# A Bragg reflection in a softened crystal

An intense laser pulse can weaken the forces between the atoms of a semiconductor before the lattice warms. The model here is InSb at 300 K: each atom vibrates classically about its site at one frequency, roughly 2 THz, which the pulse suddenly lowers. Let $u$ be an atom's displacement along the scattering vector, of length $Q$, and $u_0$ its value before the switch. The green curves show the added spread $s=\sqrt{\langle u^2\rangle-\langle u_0^2\rangle}$, the same in every direction. It blurs the phases of the scattered waves, so that a Bragg reflection fades as

$$\frac{I(t)}{I(0)}=e^{-Q^2s^2}.$$

The intensity is therefore at $1/e$ when $s=1/Q$. In this cubic crystal $Q\propto\sqrt{h^2+k^2+l^2}$.

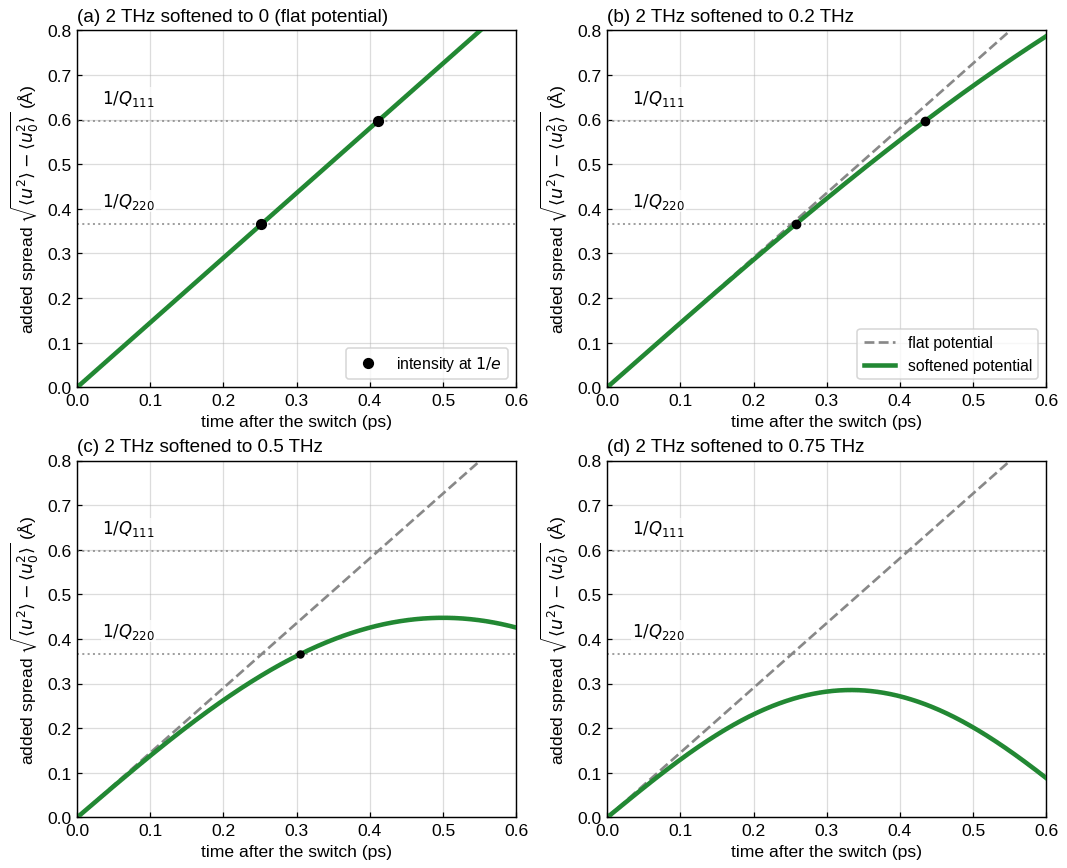

## Exercise

An experiment under the conditions of panel (d) records the 400 reflection, which is not drawn.

1. During which times, if any, is its intensity below $1/e$ of the starting value?
2. What are the lowest relative intensities of 220 and 400?
3. When does the model next return every reflection to its starting intensity?

## Solution

**1. Place the new level.** The sum $h^2+k^2+l^2$ is 8 for 220 and 16 for 400, so $Q$ grows by $\sqrt2$. The dotted 220 line lies near 0.37 Å, which puts the 400 line at

$$\frac{1}{Q_{400}}\approx\frac{0.37}{\sqrt2}\approx0.26\ \text{Å}.$$

Draw this level across panel (d). The green curve rises through it at about 0.24 ps and falls back through it at about 0.43 ps. Between these times the intensity is below $1/e$. The level also cuts the dashed line; the horizontal gap from there to the first green crossing is the delay caused by the remaining stiffness.

**2. Use the top of the curve.** The greatest spread is about 0.29 Å. For 220 this gives

$$\frac{I}{I(0)}\approx e^{-(0.29/0.37)^2}\approx0.54.$$

Since $Q^2$ is twice as large for 400, its exponent doubles and its relative intensity is the square of that for 220: $0.54^2\approx0.29$. The same atomic motion takes one reflection well below $1/e$ and leaves the other above half its starting value. Passing $1/e$ is thus no sign by itself that the forces have vanished.

**3. Continue the arch.** The curve is half a sine wave, symmetric about its top at about 0.33 ps. It reaches zero at twice that time, about 0.67 ps, just beyond the right edge. Half a period after the switch, each atom is as far from its site as at the start, but on the opposite side. The original spread is restored, and every reflection recovers whatever its $Q$.

This complete recovery needs a single frequency. A real crystal has many, and its atoms would not all return together.